# How far can room humidity creep up a nitrogen-purged load-port gap?

**Question.** Dry nitrogen flows through a narrow load-port gap and leaves at its mouth, where the room air holds the water-vapour concentration at $C_o$. Water diffuses inward against the outflow. I model the gap as a channel with mean outflow speed $U$ and a constant effective diffusivity $K$. How much water is found a distance $L$ upstream of the mouth? And since diffusion never stops, why doesn't the whole gap fill up to $C_o$ if I wait long enough?

---

**Answer.** For a long channel with a clean supply and no wall sources,

$$C(L)=C_o\,e^{-UL/K}.$$

The gap does not fill up, because a steady concentration $C_o$ everywhere would need water to arrive with the purge gas. The derivation follows, and then the question of waiting.

## Premises and sign convention

Let $s$ be the distance upstream from the mouth. The mouth is at $s=0$ and the nitrogen supply plane is at $s=\ell$, with $0<L<\ell$. The gas moves towards decreasing $s$.

1. The channel has a constant cross-section $A$, and the area-averaged gas speed $U>0$ is the same at every $s$.
2. $C(s)$ is the area-averaged number of water molecules per volume. Their area-averaged flux $J$, counted positive in the upstream direction, is
$$J=-UC-K\frac{dC}{ds},\qquad K>0\ \text{constant}.$$
The first term is carriage by the gas towards the mouth. The second is effective diffusion down the concentration gradient.
3. The walls neither release nor take up water, and no water is formed or consumed in the gas.
4. The mouth is held at $C(0)=C_o$, and the supply plane is held clean, $C(\ell)=0$.
5. The state is steady. This premise is relaxed in the section on waiting.

"Long channel" means the limit $\ell\to\infty$ at fixed $L$, $U$ and $K$.

## Step 1: the flux is the same at every section

Take the gas between the mouth and the section at $s$. Water enters this volume at the rate $AJ(0)$ and leaves it at the rate $AJ(s)$. By premise 3 there is no other gain or loss, and by premise 5 the amount inside is constant. Hence

$$AJ(0)=AJ(s),$$

so $J$ is a constant, still to be found.

## Step 2: integrate the flux law

Rearranging the flux law and dividing by $K$ gives

$$\frac{dC}{ds}+\frac{U}{K}C=-\frac{J}{K}.$$

Multiply by $e^{Us/K}$. By the product rule, the left side becomes a single derivative:

$$\frac{d}{ds}\left(C\,e^{Us/K}\right)=-\frac{J}{K}\,e^{Us/K}.$$

Integrate from $0$ to $s$, using $C(0)=C_o$ and

$$\int_0^s e^{Us'/K}\,ds'=\frac{K}{U}\left(e^{Us/K}-1\right).$$

The result is

$$C(s)\,e^{Us/K}-C_o=-\frac{J}{U}\left(e^{Us/K}-1\right),$$

and multiplication by $e^{-Us/K}$ gives

$$C(s)=C_o\,e^{-Us/K}-\frac{J}{U}\left(1-e^{-Us/K}\right).\tag{1}$$

This answers the first part of your puzzle about filling up. The uniform profile $C=C_o$ does satisfy (1), but with $J=-UC_o$. That is a steady stream of water from the supply towards the mouth, which a clean supply does not provide.

## Step 3: use the clean supply

Setting $C(\ell)=0$ in (1) gives

$$J=\frac{U\,C_o\,e^{-U\ell/K}}{1-e^{-U\ell/K}}=\frac{U\,C_o}{e^{U\ell/K}-1}.\tag{2}$$

This flux is positive: a little water travels the whole way upstream and is removed at the plane that is held clean. Inserting this flux in (1) at $s=L$ and collecting terms gives

$$C(L)=C_o\,\frac{e^{-UL/K}-e^{-U\ell/K}}{1-e^{-U\ell/K}}.\tag{3}$$

## Step 4: take the long channel

As $\ell\to\infty$, the term $e^{-U\ell/K}$ tends to zero. Equation (2) then gives $J\to0$, and (3) becomes

$$\boxed{C(L)=C_o\,e^{-UL/K}}\tag{4}$$

In this limit the two parts of the flux cancel at every section: diffusion carries $UC$ upstream and the gas carries $UC$ back. The concentration falls by a factor $e$ over each distance $K/U$.

## How long is long, and why (4) is a limit

Dividing (3) by (4) and subtracting the quotient from 1 gives the relative amount by which the finite channel lies below the exponential:

$$\delta=\frac{e^{UL/K}-1}{e^{U\ell/K}-1}<e^{-U(\ell-L)/K}.\tag{5}$$

The inequality holds because $(a-1)/(b-1)<a/b$ for $1<a<b$. The channel is therefore long enough when the distance $\ell-L$ that remains behind the point is many times $K/U$.

Since $\delta>0$, the exponential is an upper bound for the finite channel. The same follows from (1) for any other supply condition with $J\ge0$, that is, whenever the supply end sends no net water towards the mouth. If $J=0$ there, as for dry gas entering through a plane with no net water flux, (4) holds at every $\ell$.

The bound can be turned into a purge requirement. To keep $C(L)$ at or below a chosen value $C_*<C_o$, it suffices that

$$U\ge\frac{K}{L}\ln\frac{C_o}{C_*},$$

provided $K$ keeps its value when $U$ is changed.

## Does waiting longer let more water in?

Now let the concentration depend on time $t$, with the same flux law and the same fixed end values. Water conservation reads $\partial C/\partial t=-\partial J/\partial s$. Let $w(s,t)$ be the deviation of $C$ from the steady profile (3), read as a function of position. The equation is linear, so

$$\frac{\partial w}{\partial t}=U\frac{\partial w}{\partial s}+K\frac{\partial^2 w}{\partial s^2},\qquad w(0,t)=w(\ell,t)=0.$$

Write $w=v\,\exp\left(-\frac{1}{2}\frac{U}{K}s\right)$. The first derivatives of $v$ cancel, which leaves

$$\frac{\partial v}{\partial t}=K\frac{\partial^2 v}{\partial s^2}-\frac{1}{4}\frac{U^2}{K}\,v.$$

Because $v$ vanishes at both ends, a square-integrable initial deviation can be expanded in the Fourier sine series with terms $\sin(n\pi s/\ell)$, where $n$ is a positive integer. Each term decays exponentially at the rate

$$\lambda_n=\frac{1}{4}\frac{U^2}{K}+K\frac{n^2\pi^2}{\ell^2}.\tag{6}$$

All these rates are positive and the smallest is $\lambda_1$. Every such deviation therefore dies out, whether the gap starts dry or full of room air, and the concentration settles on (3). Waiting brings the gap to the steady profile and not to $C_o$.

## Numerical illustration: a purged load-port gap

Take a model gap of depth $\ell=$ 40 mm with a nitrogen outflow speed of 3 cm/s. The water mole fraction at the mouth is set to 0.01, and the effective diffusivity is assumed to be 1 cm²/s. We ask for the water at $L=$ 25 mm upstream. Temperature and pressure are taken as uniform and the gas as ideal, so the total number density is uniform and mole fractions stand in the same ratio as concentrations.

- The decay distance is $K/U=$ 3.33 mm.
- The exponent is $UL/K=$ 7.50.
- Equation (4) gives a water mole fraction of **5.53 × 10⁻⁶** at $L$.
- By (5), the finite depth with a clean supply plane lowers this value by 1.11 percent, to 5.47 × 10⁻⁶.
- By (6), the slowest deviation decays with the time constant $1/\lambda_1=$ 0.349 s.

These values belong to the model gap with its assumed diffusivity. In the long-channel limit (4), the water mole fraction falls from the mouth to the chosen point by a factor of 1810.

The water mole fraction is plotted on a logarithmic scale against the distance $s$ upstream of the mouth, with $U=$ 3 cm/s, $K=$ 1 cm²/s, $\ell=$ 40 mm and a mole fraction of 0.01 at the mouth held fixed. The long-channel limit (4) is a straight line, and the finite-channel profile (3) stays close to it past the chosen point $L$. Only near the clean supply plane does the finite-channel profile bend visibly below the line.

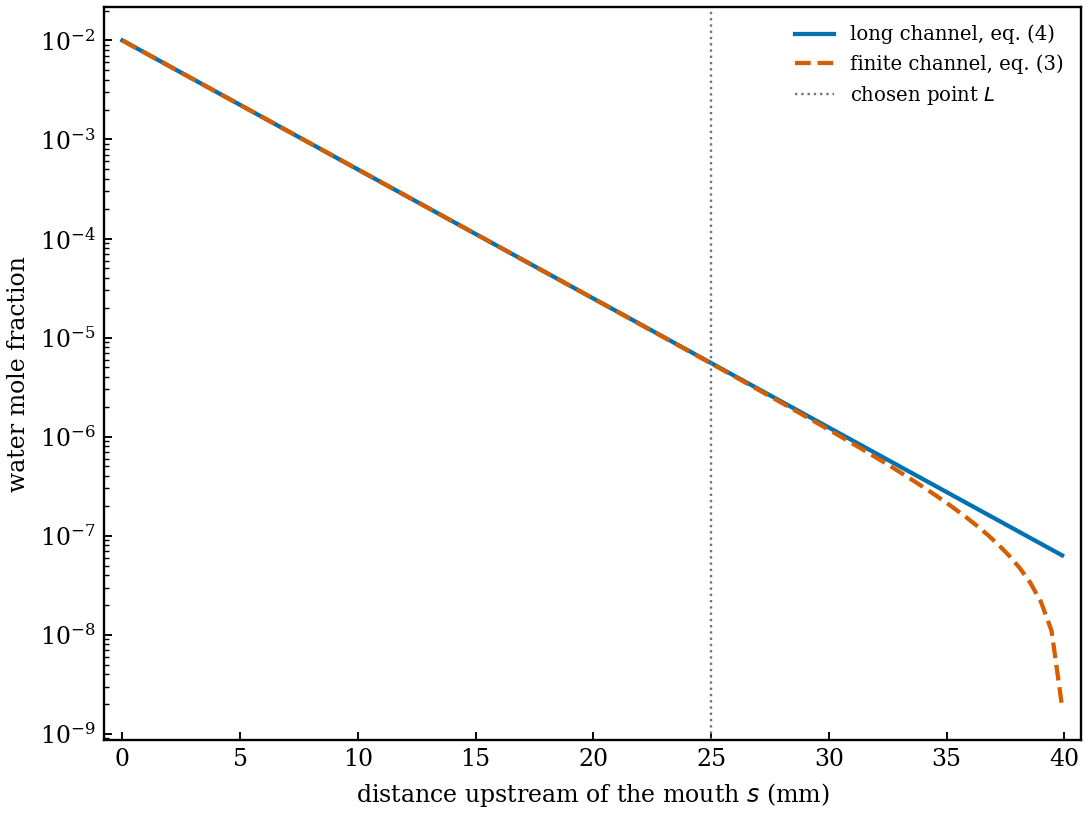

